# Excitation energy and strain splitting of a vibronic acceptor quartet

We diagonalized a model of one hole in a $\Gamma_8$ quartet, coupled linearly to a degenerate pair of tetragonal vibrations with quantum $\hbar\omega$. Two observables follow: the first excitation energy without strain, and the splitting of the ground quartet into two Kramers pairs under a small tetragonal strain $\eta=e_{zz}-e_{xx}$ (Fig. 1a). Without vibronic coupling they would be $\hbar\omega$ and $2|b|\eta$, with $b$ the deformation potential. Over the left half of Fig. 1b, coupling reduces both by nearly the same factor. This agreement outlasts second-order perturbation theory in the vibronic coupling, which gives the dashed line: at $E_{JT}/\hbar\omega=0.1$ that line has already dropped away from the solid curves, which still run together. The reduction therefore cancels when one observable is divided by the other, and their ratio gives $\hbar\omega/2|b|\eta$ without knowledge of the Jahn-Teller energy $E_{JT}$. For the same reason, this ratio cannot reveal the coupling strength here.

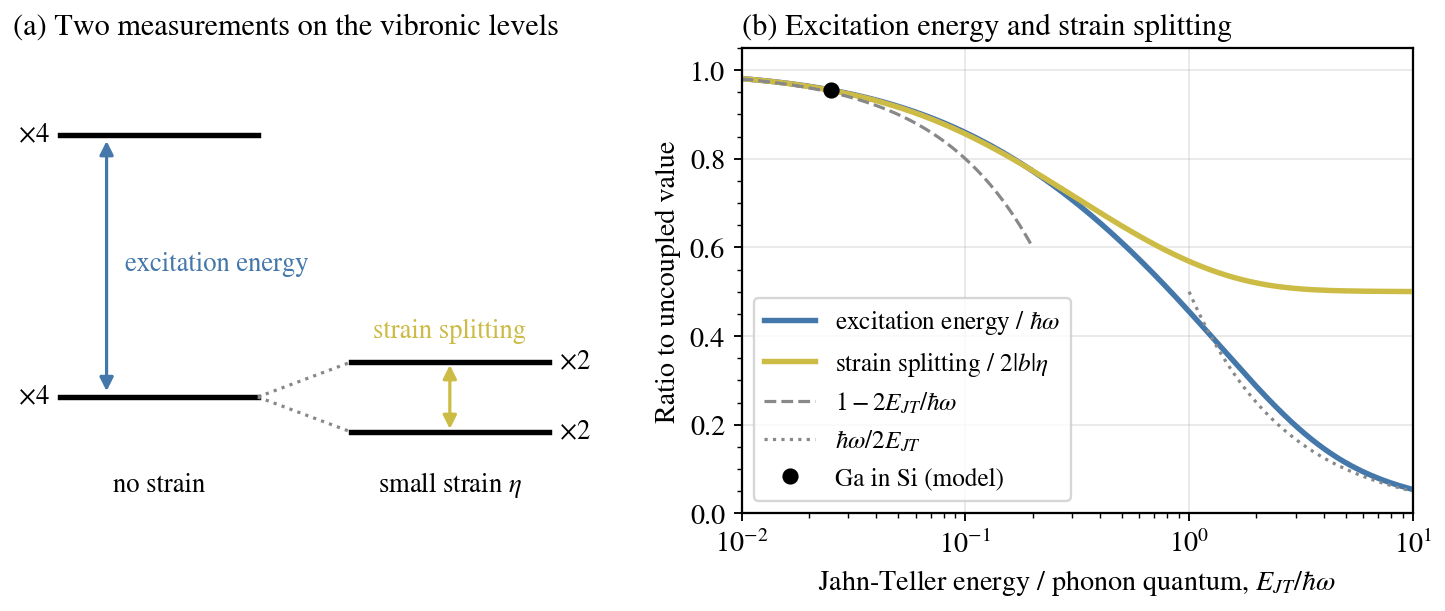

**Figure 1.** Two observables of the tetragonal vibronic model. (a) Schematic levels with their degeneracies, not to scale. (b) Excitation energy (blue) and strain splitting (yellow), each divided by its uncoupled value, against the static Jahn-Teller energy in units of the phonon quantum. Grey lines: weak-coupling (dashed) and strong-coupling (dotted) limits of the excitation energy. Black marker: estimate for Ga in Si from a one-mode model without trigonal vibrations, whose estimated contribution exceeds the tetragonal one. In the crystal, the acoustic continuum prevents the excitation from being a sharp acceptor level.

At strong coupling the curves separate because the observables probe different aspects of the same motion. The distortion has a nearly fixed size but circulates through all angles $\varphi$ of a trough. The excitation becomes a rotational quantum, approaching $(\hbar\omega)^2/2E_{JT}$, and softens as the trough widens. A weak strain instead adds an energy proportional to $\cos\varphi$ and combines the degenerate rotational states into standing waves with densities $(1\pm\cos\varphi)/2\pi$. The magnitude of the mean of $\cos\varphi$ over either density is the height at which the yellow curve levels off. Widening the trough leaves this angular average unchanged, so the strain response survives while the excitation energy collapses.

Between these limits, one observable predicts the other. If the strain splitting is reduced to 0.6 of its uncoupled value, the yellow curve places $E_{JT}/\hbar\omega$ near 0.75; the blue curve at that abscissa then predicts an excitation energy of about $0.5\,\hbar\omega$. On the plateau this inference fails, since almost the same splitting belongs to a wide range of couplings. There the excitation energy is the observable that determines $E_{JT}$, provided that $\hbar\omega$ is known independently.